# Sticking probability from the decay length in a lateral channel

A precursor that diffuses into a narrow gap is consumed by the walls on its way, so the film it leaves thins with distance from the entrance. The decay length of this thickness profile gives the sticking probability. A model with two populations of molecules, one moving inward and one moving outward, yields the relation in closed form.

## The channel and the premises

Two parallel reactive walls are a distance $H$ apart. The coordinate $x$ runs from the entrance at $x=0$ to a closed, inert end at $x=L$. Nothing varies along the width of the channel. We adopt these premises:

- The gas is in a steady state at temperature $T$ and has no bulk flow.
- The precursor does not react in the gas.
- A molecule that strikes either wall reacts with the **sticking probability** $s$, where $0<s\le1$, and otherwise returns to the gas at once. The value of $s$ is the same everywhere and does not depend on the precursor or by-product density, so the deposition is first order.
- Each reacting molecule leaves one metal atom, which adds a volume $\Omega$ to the film.
- The height $H$ is treated as constant during the deposition.

Let $n(x)$ be the number density of the precursor. To count wall collisions, take the gas to be Maxwellian and uniform across the gap. Molecules of mass $m$ then have the mean speed

$$\bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

and each wall receives the flux $n\bar v/4$. A column of gas with unit base area holds $nH$ molecules and delivers $n\bar v/2$ of them per unit time to its two walls. The wall collision rate per molecule is therefore

$$\nu=\frac{\bar v}{2H}. \tag{1}$$

Each wall consumes the flux $kn$, with the surface rate constant

$$k=\frac{s\bar v}{4}. \tag{2}$$

After a time $t$ the film thickness is $h(x)=\Omega\,k\,n(x)\,t$. The thickness has the same shape as the density, and $\Omega$ and $t$ cancel from any ratio of thicknesses.

## The two-stream model

Replace the distribution of velocities along the channel by two values, $+u$ and $-u$. Two is the smallest number of streams that lets a molecule turn back. Their densities are $n_+$ and $n_-$, so the total density and the net flux along $x$ are

$$n=n_++n_-,\qquad J=u\,(n_+-n_-).$$

Every molecule strikes a wall at the rate $\nu$ and collides with the carrier gas at a constant rate $\nu_c$. The total collision rate is $\gamma=\nu+\nu_c$. After each collision that it survives, the molecule joins either stream with probability 1/2.

Collisions remove molecules from the two streams at the rates $\gamma n_+$ and $\gamma n_-$ per unit volume. Of the total $\gamma n$, the part $s\nu n$ reacts and the rest is shared equally. The steady balances are

$$\begin{aligned}
u\,\frac{dn_+}{dx}&=-\gamma n_++\tfrac12(\gamma-s\nu)\,n,\\
-u\,\frac{dn_-}{dx}&=-\gamma n_-+\tfrac12(\gamma-s\nu)\,n.
\end{aligned} \tag{3}$$

Adding the two equations gives the mass balance, and subtracting them gives the flux:

$$\frac{dJ}{dx}=-s\nu\,n,\qquad J=-D\,\frac{dn}{dx},\qquad D=\frac{u^2}{\gamma}. \tag{4}$$

Fick's law thus follows from the model without any expansion in $s$ or in the density gradient. The diffusion coefficient does not contain $s$, because a collision ends a molecule's directed flight whether or not the molecule sticks. Since $1/D=\nu/u^2+\nu_c/u^2$, the walls and the carrier gas act as two resistances in series.

## Solution in closed form

### The decay length

In matrix form, equations (3) read

$$\frac{d}{dx}\begin{pmatrix}n_+\\ n_-\end{pmatrix}=M\begin{pmatrix}n_+\\ n_-\end{pmatrix},\qquad
M=\frac{1}{2u}\begin{pmatrix}-(\gamma+s\nu)&\gamma-s\nu\\ -(\gamma-s\nu)&\gamma+s\nu\end{pmatrix}.$$

The matrix $M$ has zero trace, and its square is $\gamma s\nu/u^2$ times the unit matrix. Its eigenvalues are therefore $\pm1/\lambda$, with $\lambda^2=u^2/(\gamma s\nu)=D/(s\nu)$. Equations (1) and (2) give $s\nu=2k/H$, so

$$\lambda=\sqrt{\frac{HD}{2k}}. \tag{5}$$

Inserting (2) and solving for the sticking probability gives

$$\boxed{s=\frac{2HD}{\bar v\,\lambda^2}} \tag{6}$$

Within the two-stream model, (5) and (6) hold exactly for every $s$ between 0 and 1. Equation (6) is a ratio of two times. The numerator is $1/\nu=2H/\bar v$, the mean time between wall collisions. The denominator is $\lambda^2/D=1/(s\nu)$, the mean time for which a molecule survives in a channel without ends.

### The entrance and the closed end

The mode that decays as $e^{-x/\lambda}$ has the stream densities in the ratio

$$n_+:n_-=(1+\varepsilon):(1-\varepsilon),\qquad \varepsilon=\frac{D}{u\lambda}=\sqrt{\frac{s\nu}{\gamma}}.$$

The growing mode has the inverse ratio, and the two ends fix how much of each mode is present. The closed end reflects every molecule, so $J(L)=0$ and $n$ is proportional to $\cosh[(L-x)/\lambda]$. At the entrance, a reservoir of density $n_0$ feeds the inward stream with $n_+(0)=n_0/2$. Using $n_+=(n+J/u)/2$, we find

$$n(x)=n_0\,\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)+\varepsilon\sinh(L/\lambda)}. \tag{7}$$

Written with exponentials, the same profile is

$$n(x)=n_0\,e^{-x/\lambda}\,\frac{1+e^{-2(L-x)/\lambda}}{(1+\varepsilon)+(1-\varepsilon)\,e^{-2L/\lambda}}.$$

The closed end adds a term of relative size $e^{-2(L-x)/\lambda}$. In a long channel, at points with $L-x\gg\lambda$, the profile reduces to $n_0e^{-x/\lambda}/(1+\varepsilon)$. There the slope of $\ln h$ against $x$ is $-1/\lambda$. The entrance condition changes the amplitude and leaves this slope alone.

### Three readings give the decay length

Take thicknesses $h_1$, $h_2$ and $h_3$ at the positions $x_1$, $x_1+\Delta$ and $x_1+2\Delta$. Each of the modes $e^{\pm x/\lambda}$ satisfies $h_1+h_3=2h_2\cosh(\Delta/\lambda)$, and so does any sum of them. Hence

$$\lambda=\frac{\Delta}{\operatorname{arcosh}\left[(h_1+h_3)/(2h_2)\right]}. \tag{8}$$

This formula needs neither $L$ nor $n_0$, and it applies near the closed end as well as far from it.

## Tungsten from W(CO)₆ in a 2 µm gap

Consider a test structure with $H$ = 2 µm and $L$ = 150 µm at $T$ = 600 K. The mass of W(CO)₆ is 351.9 amu. Two assumptions complete the model. We set $u^2=k_BT/m$, so that the streams have the mean square velocity of one Maxwellian component. We also assume a carrier collision rate of $\nu_c$ = 1.0 × 10⁹ s⁻¹. The transport quantities follow:

| Quantity | Formula | Value |
|---|---|---|
| Mean speed | $\bar v=\sqrt{8k_BT/(\pi m)}$ | 190 m/s |
| Stream speed | $u=\sqrt{k_BT/m}$ | 119 m/s |
| Wall collision rate | $\nu=\bar v/(2H)$ | 4.75 × 10⁷ s⁻¹ |
| Mean flight along $x$ | $u/\gamma$ | 0.114 µm |
| Diffusion coefficient | $D=u^2/\gamma$ | 0.135 cm²/s |

The thickness readings are made up for the exercise. The sticking probability drawn from them and from the assumed transport belongs to the model and is no measured property of W(CO)₆.

| Position (µm) | Thickness (nm) |
|---|---|
| 40 | 12.0 |
| 80 | 5.65 |
| 120 | 3.11 |

The readings give $(h_1+h_3)/(2h_2)$ = 1.337, and (8) gives $\lambda$ = 50.0 µm. Equation (6) then yields

**$s$ = 1.14 × 10⁻⁴**, which corresponds to $k$ = 5.41 mm/s.

On average there are $1/s$ = 8780 wall collisions per reaction, and the survival time $\lambda^2/D$ is 0.185 ms. The imbalance of the streams in the decaying mode is $\varepsilon$ = 0.00227.

The closed-end condition was not used in (8), so it provides a check. Equation (7) predicts $h_3/h_1$ = 0.260, and the readings give 0.259. The two agree within one percent.

### What the extracted value depends on

**The closed end.** A pure exponential through the last two readings would give $\Delta/\ln(h_2/h_3)$ = 67.0 µm as the decay length. The sticking probability would come out as 6.35 × 10⁻⁵, which is 0.56 times the value above. The closed end flattens the profile, and the long-channel formula reads this flattening as weaker sticking.

The position $x$ runs from the entrance to the closed end at $L$ = 150 µm in the plot, which compares the three readings with the thickness profile from (7) for $\lambda$ = 50.0 µm, scaled to $h_1$. The profile follows its decaying mode near the entrance and levels off at the closed end, where it is twice as thick as that mode alone. The pure exponential through the last two readings, with its decay length of 67.0 µm, gives only 10.3 nm at the first position, where the reading is 12.0 nm.

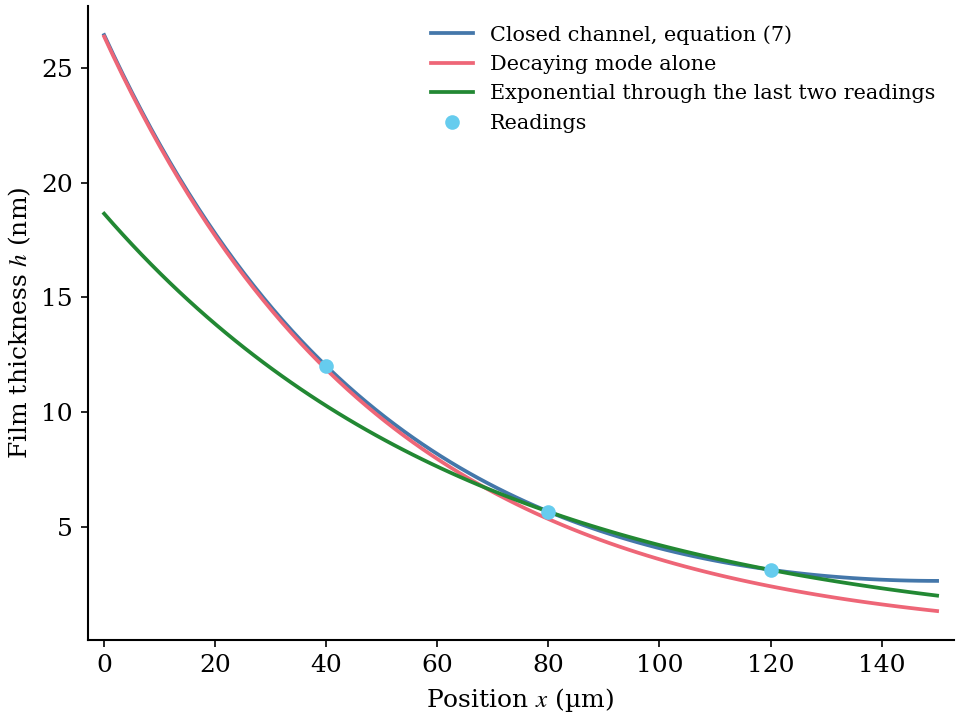

**The thickness readings.** Write $\theta=\Delta/\lambda$. Then $s$ is proportional to $\theta^2$, and differentiating (8) at fixed $h_1$ and $h_3$ gives

$$\frac{\delta s}{s}=-\frac{2}{\theta\tanh\theta}\,\frac{\delta h_2}{h_2}.$$

Here $\theta$ = 0.80. To first order, a middle reading that is one percent too high lowers $s$ by 3.8 percent. The factor falls as $\theta$ grows, so a wider spacing reduces the effect of a given relative error in $h_2$.

**The diffusion coefficient.** At known $H$ and $\bar v$, the decay length fixes the ratio $s/D$, so $D$ must be supplied separately. If the model had no carrier collisions, it would give

$$D=\frac{u^2}{\nu}=\frac{\pi}{4}H\bar v,\qquad s=\frac{\pi}{2}\left(\frac{H}{\lambda}\right)^2.$$

The same readings would then mean $D$ = 2.98 cm²/s and $s$ = 0.00251, a sticking probability larger by a factor of 22.1.

### Step coverage

Define the step coverage as $C=h(L)/h(0)$. Equation (7) gives $C=1/\cosh(L/\lambda)$, which is 0.099 in the example. By (6), reaching a target coverage $C_*$ requires

$$s\le\frac{2HD}{\bar vL^2}\left[\operatorname{arcosh}\frac{1}{C_*}\right]^2.$$

For $C_*$ = 0.9 and the transport quantities in the table, the limit is $s\le$ 2.76 × 10⁻⁶.

## Comparison with the general statement

### Diffusion with a uniform density across the gap

The general statement makes no reference to streams. Suppose that Fick's law holds along the channel with a constant $D$, that the density is uniform across the gap, and that each wall consumes the flux $kn$. The balance for a slice of the channel is

$$HD\,\frac{d^2n}{dx^2}=2kn.$$

Its bounded solution in a long channel is $e^{-x/\lambda}$ with $\lambda=\sqrt{HD/(2k)}$, which is (5). With $k=s\bar v/4$ it gives (6). Eliminating $J$ from (4) produces this same differential equation, so the two-stream model and the general statement have the same modes.

Both rest on two premises about the walls: the density at a wall equals the average over the gap, and the arriving flux is $n\bar v/4$. Releasing these premises shows what small sticking has to mean.

### Diffusion resolved across the gap

Let $y$ be measured from the midplane, and suppose now that Fick's law holds in both directions with the same $D$. This describes a gas whose flights are short compared with the gap. In the example the mean flight $u/\gamma$ is less than a tenth of $H$. For a profile symmetric about the midplane,

$$\frac{\partial^2n}{\partial x^2}+\frac{\partial^2n}{\partial y^2}=0,\qquad -D\,\frac{\partial n}{\partial y}=kn\quad\text{at }y=\frac H2.$$

The function $e^{-x/\lambda}\cos(y/\lambda)$ solves the first equation. With $z=H/(2\lambda)$, the wall condition becomes

$$z\tan z=\frac{kH}{2D},\qquad\text{or}\qquad k=\frac{HD}{2\lambda^2}\,\frac{\tan z}{z}. \tag{9}$$

The root with $0<z<\pi/2$ has the longest decay length and dominates far from the entrance. As $z\to0$, equation (9) reduces to (5).

A consuming wall also draws a net flux $j$ toward itself. Take the velocity distribution at the wall to be a Maxwellian of density $n$ with the drift velocity $j/n$. To first order in the drift, the arriving flux is $n\bar v/4+j/2$. The fraction $s$ of it reacts, so $j=s\,(n\bar v/4+j/2)$. Solving for $j=kn$ gives

$$k=\frac{\bar v}{4}\,\frac{s}{1-s/2}, \tag{10}$$

which reduces to (2) as $s\to0$.

### The two results side by side

For a given decay length, write $s_0=2HD/(\bar v\lambda^2)$ for the two-stream value, and let $s$ be the value of the resolved model. Equating (9) and (10) gives $s/(1-s/2)=s_0\tan z/z$, which rearranges to

$$\frac{s_0}{s}=z\cot z+\frac{s_0}{2}. \tag{11}$$

The table evaluates (11) with the $H$, $D$ and $\bar v$ of the example, for the extracted decay length and three shorter ones.

| $\lambda$ (µm) | Two-stream $s_0$ | Resolved $s$ | $s_0/s-1$ (%) |
|---|---|---|---|
| 50.0 | 1.14 × 10⁻⁴ | 1.14 × 10⁻⁴ | −0.0076 |
| 20 | 7.12 × 10⁻⁴ | 7.13 × 10⁻⁴ | −0.048 |
| 5 | 0.0114 | 0.0115 | −0.77 |
| 2 | 0.0712 | 0.0749 | −4.9 |

To find the leading difference, use $z\cot z=1-z^2/3+O(z^4)$ and $z^2=s_0\bar vH/(8D)$. At fixed $H$, $D$ and $\bar v$,

$$\frac{s_0}{s}=1+\left(\frac12-\frac{\bar vH}{24D}\right)s_0+O(s_0^2). \tag{12}$$

The first term in the bracket comes from the drift, which raises the arriving flux. The second comes from depletion near the walls, which lowers it. In the example the bracket equals −0.67, so depletion outweighs drift, and the two-stream value is the smaller one in every row of the table.

Both terms vanish in proportion to $s_0$. The resolved model therefore reproduces $s=2HD/(\bar v\lambda^2)$ when $s_0\ll1$ and $z^2=H^2/(4\lambda^2)\ll1$. The tungsten example has $s_0$ = 1.14 × 10⁻⁴ and $z^2$ = 4.00 × 10⁻⁴, and the two values of the sticking probability differ by a fraction 7.6 × 10⁻⁵.